Dear colleague,

The shunt of your junction decides how much of the unstable motion at the barrier top belongs to the junction phase and how much to the circuit. Here is that division as a worked problem.

## Problem

Model a resistively shunted Al tunnel junction by a classical phase $\varphi$, a supercurrent $I_c\sin\varphi$ and a capacitance $C$, fed by an ideal current source $I<I_c$. The damping comes from a resistor $R$ in series with a lead inductance $L$. All values are assumed, so the results belong to this model:

- $I_c$ = 1 µA and $I$ = 0.9 µA,
- $C$ = 1 pF,
- $R$ = 50 Ω and $L$ = 4 nH.

(a) Derive the growth rate $\lambda$ of the unstable normal mode at the barrier and the weight $u_{00}^2$ of the phase coordinate in that mode.

(b) Evaluate $\lambda$, $u_{00}^2$ and $\epsilon=1/u_{00}^2-1$ without the inductance (circuit 1) and with it (circuit 2).

(c) Find the pure resistor (circuit 3) that gives the same $\lambda$ as circuit 2, and compare the values of $\epsilon$.

(d) Show that $\epsilon$ is the expansion parameter for the energy loss of the unstable mode, the quantity on which turnover theory is built.

## Solution

### (a) The unstable mode and its weight

The junction voltage is $(\hbar/2e)\dot\varphi$, with $e$ the elementary charge. With $I_s$ the current through the shunt, the current balance is

$$C\frac{\hbar}{2e}\ddot\varphi+I_c\sin\varphi+I_s=I .$$

The potential $U=-(\hbar/2e)(I_c\cos\varphi+I\varphi)$ has a maximum at $\varphi_b=\pi-\arcsin(I/I_c)$. Take the mass-weighted reaction coordinate $q=(\hbar/2e)\sqrt C\,(\varphi-\varphi_b)$ and measure $U$ from this maximum. Then

$$U=-\tfrac12\omega_b^2q^2+U_1(q),\qquad \omega_b^2=\frac1{L_bC},\qquad L_b=\frac{\hbar/2e}{\sqrt{I_c^2-I^2}},$$

where $U_1$ begins at third order in $q$. The current balance becomes

$$\ddot q+\int_0^t\gamma(t-t')\,\dot q(t')\,dt'+U'(q)=\xi(t),\tag{1}$$

with $\xi$ the noise force. The Laplace transform of the friction kernel is the admittance of the shunt divided by $C$:

$$g(s)=\int_0^\infty e^{-st}\gamma(t)\,dt=\frac1{C(R+sL)}=\frac{\gamma_0}{1+s\tau},\tag{2}$$

where $\gamma_0=1/RC$ and $\tau=L/R$.

To define normal modes, represent the shunt by oscillators with mass-weighted coordinates $x_j$, frequencies $\omega_j$ and couplings $c_j$:

$$H=\frac{p^2}2+U(q)+\sum_j\left[\frac{p_j^2}2+\frac{\omega_j^2}2\Big(x_j-\frac{c_jq}{\omega_j^2}\Big)^2\right].$$

Solving for the $x_j$ and inserting them into the equation for $q$ gives (1), with $\xi$ fixed by the initial values and

$$\gamma(t)=\sum_j\frac{c_j^2}{\omega_j^2}\cos\omega_jt,\qquad g(s)=\sum_j\frac{c_j^2}{\omega_j^2}\,\frac{s}{s^2+\omega_j^2}.\tag{3}$$

Your shunt, Eq. (2), is recovered in the continuum limit

$$\sum_j\frac{c_j^2}{\omega_j^2}(\dots)\to\frac2\pi\int_0^\infty\frac{\gamma_0\,d\omega}{1+\omega^2\tau^2}(\dots).\tag{4}$$

At the barrier top the force-constant matrix $K$, with index 0 standing for $q$, has the nonzero elements

$$K_{00}=-\omega_b^2+\sum_j\frac{c_j^2}{\omega_j^2},\qquad K_{0j}=K_{j0}=-c_j,\qquad K_{jj}=\omega_j^2 .$$

We seek a unit eigenvector $(u_{00},u_{01},\dots)$ with eigenvalue $-\lambda^2$, taking $\lambda$ and $u_{00}$ positive. The first index labels the mode and the second the original coordinate. Row $j$ of the eigenvalue equation gives

$$u_{0j}=\frac{c_j}{\omega_j^2+\lambda^2}\,u_{00}.$$

Inserting this into row 0 and using (3) gives the Grote–Hynes equation,

$$\lambda^2+\lambda\,g(\lambda)=\omega_b^2 .\tag{5}$$

By (3), its left side rises monotonically from zero to infinity with $\lambda$. There is therefore one unstable mode, and the other modes are stable. Normalising the eigenvector gives

$$\frac1{u_{00}^2}=1+\sum_j\frac{c_j^2}{(\omega_j^2+\lambda^2)^2}.$$

The sum can be expressed through $g$, because (3) yields

$$\frac{g(s)}s+g'(s)=\sum_j\frac{c_j^2}{\omega_j^2}\,\frac{(\omega_j^2+s^2)+(\omega_j^2-s^2)}{(\omega_j^2+s^2)^2}=2\sum_j\frac{c_j^2}{(\omega_j^2+s^2)^2}.$$

Hence, for any friction of the form (3),

$$\boxed{\frac1{u_{00}^2}=1+\epsilon=1+\frac12\left[\frac{g(\lambda)}{\lambda}+g'(\lambda)\right]}\tag{6}$$

The individual oscillators have dropped out: you need the admittance and its slope at the real argument $s=\lambda$. For the shunt (2), $g'=-\gamma_0\tau/(1+s\tau)^2$, so

$$\epsilon=\frac{\gamma_0}{2\lambda(1+\lambda\tau)^2}=\frac{R}{2\lambda C(R+\lambda L)^2}.\tag{7}$$

At $L=0$ the friction is Ohmic, and $1/u_{00}^2=1+\gamma_0/2\lambda$.

### (b) Numbers

With $\hbar/2e$ = 3.29 × 10⁻¹⁶ V s, the scales of the circuit are:

- $L_b$ = (3.29 × 10⁻¹⁶ V s)/(0.436 µA) = 0.755 nH,
- $\omega_b$ = 1/√(0.755 nH × 1 pF) = 36.4 ns⁻¹,
- $\gamma_0$ = 1/(50 Ω × 1 pF) = 20 ns⁻¹,
- $\tau$ = (4 nH)/(50 Ω) = 0.0800 ns.

**Circuit 1.** Equation (5) is quadratic, with the positive root $\lambda_1=\sqrt{\omega_b^2+\gamma_0^2/4}-\gamma_0/2$ = 27.7 ns⁻¹. Then

$\epsilon_1$ = (20 ns⁻¹)/(2 × 27.7 ns⁻¹) = 0.360,

and $u_{00}^2$ = 0.735.

**Circuit 2.** Equation (5) becomes the cubic $(\lambda^2-\omega_b^2)(1+\lambda\tau)+\gamma_0\lambda=0$. Its positive root is $\lambda_2$ = 33.8 ns⁻¹, so $1+\lambda_2\tau$ = 3.70. Equation (7) gives

$\epsilon_2$ = (20 ns⁻¹)/(2 × 33.8 ns⁻¹ × 3.70²) = 0.0216,

and $u_{00}^2$ = 0.979.

The direction of this change follows from the formulas. At fixed $R$, $C$ and bias, a larger $L$ lowers $g(s)$ at every $s>0$. This raises the root of (5), and both factors in the denominator $\lambda(1+\lambda\tau)^2$ of (7) grow.

### (c) The same growth rate with a different weight

Equation (5) involves the value of $g$ at $\lambda$. A pure resistor therefore reproduces $\lambda_2$ if its resistance is

$R_3=R+\lambda_2L$ = 50 Ω + 33.8 ns⁻¹ × 4 nH = 185 Ω.

Its admittance has zero slope, so (6) gives

$$\epsilon_3=\frac1{2\lambda_2CR_3}=(1+\lambda_2\tau)\,\epsilon_2 .$$

| Circuit | $\lambda$ (ns⁻¹) | $\lambda/\omega_b$ | $u_{00}^2$ | $\epsilon$ |
|---|---|---|---|---|
| 1: $R$ | 27.7 | 0.762 | 0.735 | 0.360 |
| 2: $R$ and $L$ in series | 33.8 | 0.929 | 0.979 | 0.0216 |
| 3: $R_3$ | 33.8 | 0.929 | 0.926 | 0.0799 |

Circuits 2 and 3 share a growth rate, yet their values of $\epsilon$ differ by a factor of 3.70. Knowing $\lambda$ and $\omega_b$ thus does not fix the weight.

### (d) The expansion parameter

Let $\rho$ be the coordinate of the unstable mode, and $y_k$ those of the stable modes, with frequencies $\Omega_k$ and $k\ge1$. The transformation is orthogonal, so

$$q=u_{00}\rho+\sum_ku_{k0}y_k,\qquad \sum_ku_{k0}^2=1-u_{00}^2=\epsilon\,u_{00}^2 .$$

With the full potential restored, the equations of motion are

$$\ddot\rho-\lambda^2\rho=-u_{00}U_1'(q),\qquad \ddot y_k+\Omega_k^2y_k=-u_{k0}U_1'(q).$$

The modes exchange energy through $U_1$. The vector of forces that it exerts on the stable modes is $\sqrt\epsilon$ times as long as its force on $\rho$. This ratio is 0.600 in circuit 1 and 0.147 in circuit 2.

To lowest order in the $u_{k0}$, set $q=u_{00}\rho$. Take the orbit $\rho(t)$ that leaves the barrier top, crosses the well and returns, and define $f(t)=U_1'(u_{00}\rho(t))$. A stable mode that starts at rest is driven by $-u_{k0}f(t)$ and ends with the energy $\tfrac12u_{k0}^2|\tilde f(\Omega_k)|^2$, where $\tilde f(\Omega)=\int_{-\infty}^\infty f(t)e^{i\Omega t}dt$. The energy lost by the unstable mode in one excursion is then

$$\Delta E=\frac{\epsilon\,u_{00}^2}{2}\sum_kw_k\,|\tilde f(\Omega_k)|^2,\qquad w_k=\frac{u_{k0}^2}{\epsilon\,u_{00}^2},\qquad \sum_kw_k=1 .$$

The loss is $\epsilon u_{00}^2/2$ times a weighted mean of the force spectrum, whose weights and orbit also depend on the shunt. The premise of this expansion is $\epsilon\ll1$.

Your lead inductance bounds $\epsilon$ whichever resistor you choose. Since $(R+\lambda L)^2\ge4R\lambda L$, Eq. (7) gives $\epsilon\le1/(8\lambda^2LC)$. Since $\lambda g(\lambda)<1/LC$, Eq. (5) gives $\lambda^2LC>L/L_b-1$. For $L>L_b$ these combine to

$$\epsilon<\frac{L_b}{8(L-L_b)} .$$

With $L$ = 4 nH and $L_b$ = 0.755 nH, your model junction at this bias has $\epsilon$ < 0.0291 for every $R>0$.

Compared with the resistor alone, whose $\epsilon$ grows without limit as $R$ falls, the shunt with the inductance gives an $\epsilon$ that passes through a maximum just below this bound and then falls again. The figure shows $\epsilon$ against $R$ for the three circuits at $I_c$ = 1 µA, $I$ = 0.9 µA and $C$ = 1 pF, with $L$ = 4 nH in circuit 2. Circuit 3 has the same growth rate as circuit 2 but lies above it by the factor $1+\lambda_2\tau$, and all three curves merge for $R\gg\lambda_2L$.

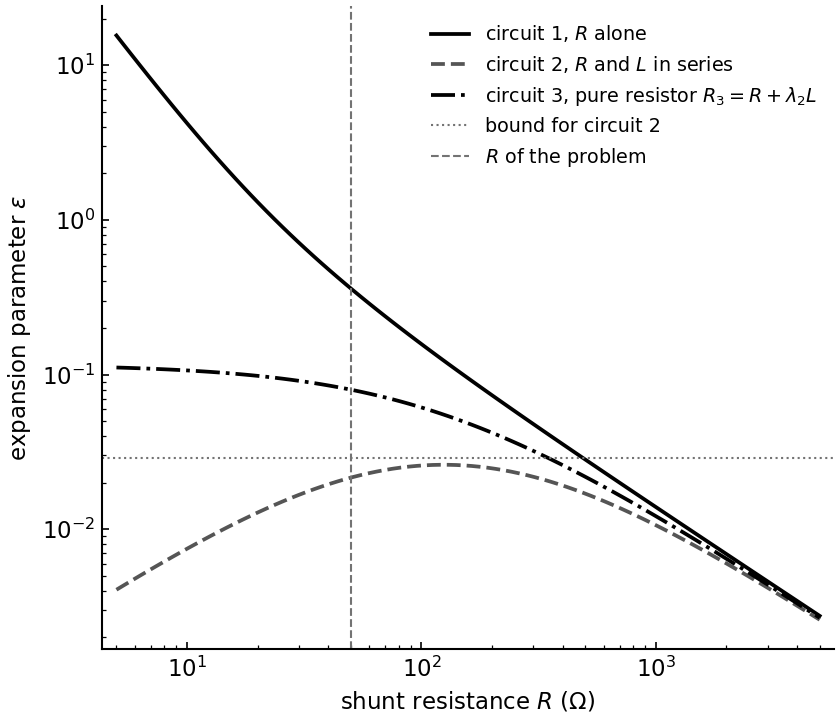

With best regards